Subthreshold swing under floating-body feedback: limits and scaling

Holes made by impact ionisation at the drain charge a floating body, and the raised body potential increases the channel current that made them. With a gate-independent multiplication factor and strong feedback, this loop changes the subthreshold swing from ln(10)·vt·n to

S = ln(10)·vt·[n − m(n − 1)] = ln(10)·vt·[1 − (m − 1)(n − 1)].

Here vt = kT/q is the thermal voltage, n the slope factor at fixed body potential, and m the ideality factor of the body–source junction. At 400 K with n = 1.3 and m = 1.8 the result is 60.3 mV per decade, against a thermal value ln(10)·vt of 79.4 mV per decade.

1. Model and conventions

The device is an n-channel transistor on insulator with a grounded source and a fixed drain voltage. The swing S is the change in gate voltage V_G per decade of channel current I, taken along steady states.

The silicon film has thickness t_si and permittivity ε_si, and is depleted from the front surface down to a thin sheet of holes at the back interface. The sheet is the floating body. Its potential follows the body–source voltage V_B with a constant offset. The film has uniform acceptor density N_A, and the charge of the channel electrons is left out of the electrostatics.

Let ψs be the front surface potential, ψb the potential of the hole sheet, and V_FB the flat-band voltage. Integrating Poisson's equation across the film gives the front surface field

E = (ψs − ψb)/t_si + q·N_A·t_si/(2·ε_si).

With C_ox = ε_ox/t_ox and C_si = ε_si/t_si, continuity of displacement at the front interface requires

C_ox·(V_G − V_FB − ψs) = C_si·(ψs − ψb) + q·N_A·t_si/2.

This is linear in ψs, so small or large changes obey

Δψs = ΔV_G/n + [(n − 1)/n]·ΔV_B, with n = 1 + C_si/C_ox.

The slope factor has the bulk-like form "one plus depletion capacitance over oxide capacitance", with the film thickness as the depletion depth.

Three current laws complete the model:

• The channel current is I ∝ exp(ψs/vt), with a constant prefactor.
• Impact ionisation feeds the body with a hole current μI, where μ = M − 1 and M is the multiplication factor, independent of V_G.
• The holes leave through the body–source junction, whose current is I_s·[exp(V_B/(m·vt)) − 1]. This current does not add to the channel current.

2. Dimensional analysis

The quantities S, vt, I, I_s, μ, n and m contain two independent dimensions, voltage and current. Seven quantities less two dimensions leave five groups: S/vt, I/I_s, μ, n and m.

The hole balance μI = I_s·[exp(V_B/(m·vt)) − 1] joins two of them into one feedback strength:

j = μI/I_s, and V_B = m·vt·ln(1 + j).

The reduced swing s = S/(ln(10)·vt) is therefore a function of j, n and m.

To find it, choose V_1 as the gate voltage at which the device with V_B held at zero would carry I = I_s/μ. Then

n·ln j = (V_G − V_1)/vt + (n − 1)·V_B/vt,

and inserting V_B gives the complete transfer curve:

(V_G − V_1)/vt = n·ln j − m(n − 1)·ln(1 + j).

Since μ and I_s are constant along the gate sweep, d ln j = d ln I. Differentiation gives

s = n − m(n − 1)·j/(1 + j).

The terminal drain current is M·I. With M constant it has the same logarithmic slope as I, so the same s applies to it.

3. Weak and strong feedback: the parameter j

For j ≪ 1, expand j/(1 + j) = j − j² + …:

s = n − m(n − 1)·j + …

The body stays near the source potential and the swing is ln(10)·vt·n. The leading correction is linear in the current.

For j ≫ 1, expand in 1/j:

s = s∞ + m(n − 1)/j + …, with s∞ = n − m(n − 1).

Each decade of current now raises V_B by ln(10)·m·vt, and this also raises the surface potential.

Three crossovers follow from the full expression:

• Midpoint between the two limits: j = 1, or I = I_s/μ.
• Thermal value s = 1: j/(1 + j) = 1/m, hence j = 1/(m − 1). This requires m > 1 and does not depend on n.
• Swing within one tenth of its strong-feedback limit: 1 + j = 10·m(n − 1)/s∞, for s∞ > 0 and provided this gives j > 0.

The straight-line asymptotes of V_G against ln j meet at j = 1, V_G = V_1. The curve itself passes below that point by m(n − 1)·vt·ln 2.

The local swing falls smoothly from its weak-feedback limit towards its strong-feedback limit as j grows, and crosses the thermal value at j = 1.25. The plot shows S against j for fixed n = 1.3, m = 1.8 and T = 400 K, with the two limits and the thermal value as horizontal lines.

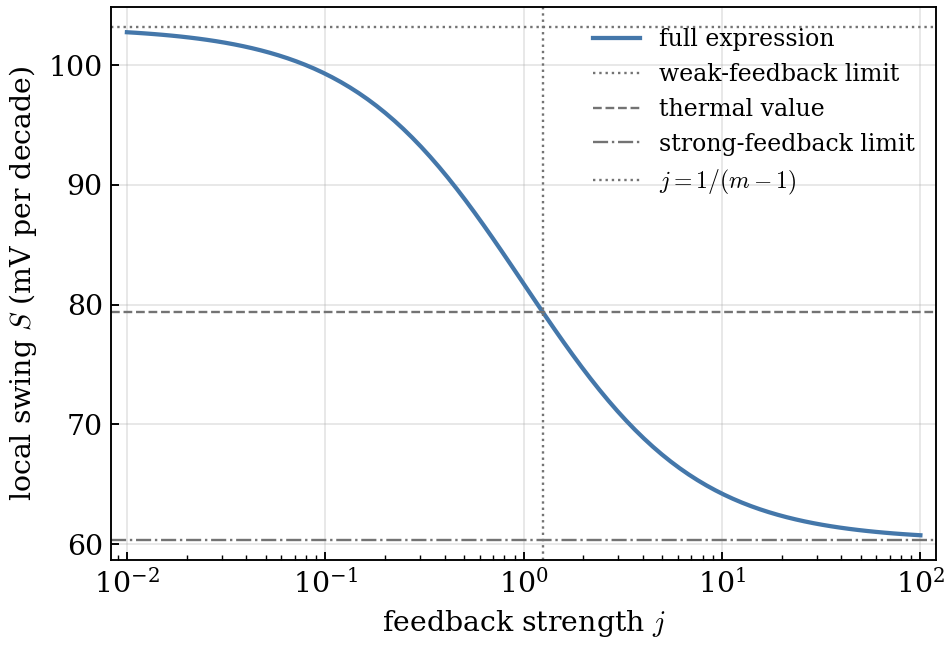

4. Body coupling: the parameter n − 1

Writing θ = j/(1 + j), the swing is exactly linear in n − 1:

s = 1 + (n − 1)·(1 − mθ).

For n − 1 → 0 the gate controls the surface alone and s → 1 at every feedback strength. The first correction is positive for mθ < 1 and negative for mθ > 1.

For large n − 1 the sign of 1 − mθ decides the outcome. If mθ < 1, the swing grows in proportion to n − 1. If mθ > 1, it falls to zero at n − 1 = 1/(mθ − 1). In strong feedback this becomes n = m/(m − 1).

Geometry enters through the equivalent oxide thickness referred to silicon, t_eq = t_ox·ε_si/ε_ox, because n − 1 = t_eq/t_si. Scaling t_ox and t_si by the same factor leaves n unchanged. Thinning the film alone strengthens the coupling, and the strong-feedback swing reaches zero at

t_si = (m − 1)·t_eq.

5. Junction ideality: the parameter m

Take m ≥ 1. At m = 1,

s = 1 + (n − 1)/(1 + j),

so the swing approaches the thermal value from above. For m = 1 + δ with small δ, the strong-feedback limit is s∞ = 1 − (n − 1)·δ. Every m > 1 therefore puts s∞ below the thermal value when n > 1.

The reason is the size of the body response. A larger m demands a larger V_B to carry away the same hole current, and this larger V_B acts back on the channel.

The limit s∞ vanishes at

m_c = n/(n − 1), equivalently (m − 1)(n − 1) = 1.

At m = m_c the finite-current swing is s = n/(1 + j), and the transfer curve becomes

(V_G − V_1)/vt = n·ln[j/(1 + j)].

The gate voltage then tends to V_1 from below as the current grows.

For m > m_c the swing reaches zero at the finite feedback strength

j* = m_c/(m − m_c) = n/[(m − 1)(n − 1) − 1].

Just above m_c this point recedes as 1/(m − m_c). For m ≫ m_c it moves down to j* ≈ m_c/m.

6. Multiplication and temperature

At fixed I, changing μ changes j in proportion. The weak and strong regimes are therefore μ ≪ I_s/I and μ ≫ I_s/I, with the corrections of section 3.

In strong feedback, the gate voltage needed for a given I contains the term −m(n − 1)·vt·ln μ. A tenfold increase of μ lowers that gate voltage by ln(10)·vt·m(n − 1) and leaves the slope unchanged.

Expressed through the terminal current M·I, the midpoint lies at I_s·(1 + 1/μ). It tends to I_s/μ for μ ≪ 1 and to I_s for μ ≫ 1.

Temperature sets the voltage scale: at fixed j, n and m, S is proportional to T. At fixed current, j also changes through I_s. Take I_s = I_00·exp(−E_a/kT), with constant μ, I_00 and E_a, and μI < I_00. The midpoint temperature T_x then satisfies

k·T_x = E_a/ln[I_00/(μI)].

Below T_x the feedback is strong, and the correction m(n − 1)/j becomes exponentially small as T → 0. Above T_x it weakens, with j tending to μI/I_00.

7. Numbers for the setting

With n = 1.3, m = 1.8 and T = 400 K:

Thermal voltage: 34.5 mV
Weak-feedback swing: 103 mV per decade
Thermal value: 79.4 mV per decade
Strong-feedback swing: 60.3 mV per decade
Reduced swing s∞: 0.760
Ideality for zero swing at this n: 4.33
Slope factor for zero swing at this m: 2.25

The strong-feedback swing equals the thermal value of a device at T·s∞ = 304 K.

The derivatives are ∂S/∂n = −ln(10)·vt·(m − 1) = −63.5 mV per decade and ∂S/∂m = −ln(10)·vt·(n − 1) = −23.8 mV per decade, each per unit change of the factor.

In geometry, the given n means t_eq/t_si = 0.300. Thinning the film to 0.240 of its thickness, with the oxide and m unchanged, would bring s∞ to zero.

The following rows use the full transfer curve. Columns: j | V_B in mV | V_G − V_1 in mV | local S in mV per decade.

0.01 | 0.617 | −207 | 103
0.1 | 5.91 | −105 | 99.3
1 | 43.0 | −12.9 | 81.7
10 | 149 | 58.5 | 64.2
100 | 286 | 120 | 60.7

The thermal value is crossed at j = 1.25, and the local swing comes within one tenth of its limit at j = 6.11.

To turn j into current, assume I_s = 10⁻¹² A and μ = 0.001 at 400 K. The midpoint is then at I = 1.00 × 10⁻⁹ A and the thermal crossing at 1.25 × 10⁻⁹ A. With an assumed activation energy E_a = 0.6 eV and the same μ, the midpoint current at 300 K is 3.02 × 10⁻¹² A. These currents belong to the assumed model.

8. Local swing and average swing

A local swing below the thermal value does not by itself give a low average. Consider a current range symmetric about the midpoint on a logarithmic scale, from j = 1/J to j = J with J > 1. Since ln[(1 + J)/(1 + 1/J)] = ln J, the transfer curve gives

average s = n − m(n − 1)/2.

This is the mean of the weak and strong limits for every J. It lies below 1 when m > 2, for n > 1. For the setting, the average is 81.7 mV per decade, above the thermal value, although for J > 1.25 the upper part of the range has a local swing below it.

9. If the multiplication depends on the gate

Let λ = vt·d(ln μ)/dV_G at fixed drain voltage. The hole balance now gives dV_B = m·vt·θ·(d ln I + λ·dV_G/vt). Inserting this into the channel law gives the reduced swing of the channel current:

s = [n − m(n − 1)θ]/[1 + m(n − 1)θλ],

for a positive denominator. For small λ in strong feedback,

s = s∞·[1 − m(n − 1)λ + …].

A multiplication that falls with gate voltage, λ < 0, raises a positive swing. For s∞ > 0, the strong-feedback advantage over the thermal value disappears at λ = −(m − 1)/m, independently of n. For the setting this is λ = −0.444. An assumed λ = −0.1 gives S = 63.8 mV per decade.

10. Stability and response time

Let C be the constant positive differential capacitance of the hole sheet at fixed terminal voltages, and let the channel current follow V_B without delay. Then

C·dV_B/dt = μI − I_s·[exp(V_B/(m·vt)) − 1].

Linearising about a steady state at fixed V_G, with dI/dV_B = I·(n − 1)/(n·vt), gives the relaxation rate

1/τ = I_s·(1 + j)·s/(C·m·n·vt).

The steady state is stable for s > 0 and unstable for s < 0. At equal j, a body fed by a current that does not respond to V_B has the rate I_s·(1 + j)/(C·m·vt). Feedback therefore multiplies the response time by n/s. Where the swing vanishes at finite j, the response time diverges.

For the setting, s decreases from n towards a positive s∞, so all steady states of the model are stable. In strong feedback n/s tends to 1.71. With an assumed C = 10⁻¹⁵ F and the currents assumed above, τ = 1.04 × 10⁻⁶ s at j = 100.

Raising the slope factor to an assumed n = 2.5 at the same m gives (m − 1)(n − 1) = 1.20, beyond the critical value 1. The transfer curve then has a maximum gate voltage at j* = 12.5. Steady states with smaller j are stable and those with larger j are unstable.

Above that maximum gate voltage there is no steady state. Starting from V_B = 0, the net hole current is positive and has no zero, so V_B keeps rising until a premise of the model ceases to hold. The zero of S thus marks the onset of a jump in current when it is reached at finite j.

11. Map of regimes

j ≪ 1: s → n; correction −m(n − 1)·j.
j ≫ 1: s → n − m(n − 1); correction +m(n − 1)/j.
n → 1: s → 1; correction (n − 1)(1 − mθ).
m = 1, j ≫ 1: s → 1; correction +(n − 1)/j.
m > 1, n > 1, j > 1/(m − 1): local swing below the thermal value.
(m − 1)(n − 1) < 1: positive swing at every j.
(m − 1)(n − 1) = 1: swing tends to zero as n/j.
(m − 1)(n − 1) > 1: zero swing at finite j*, with unstable states beyond it.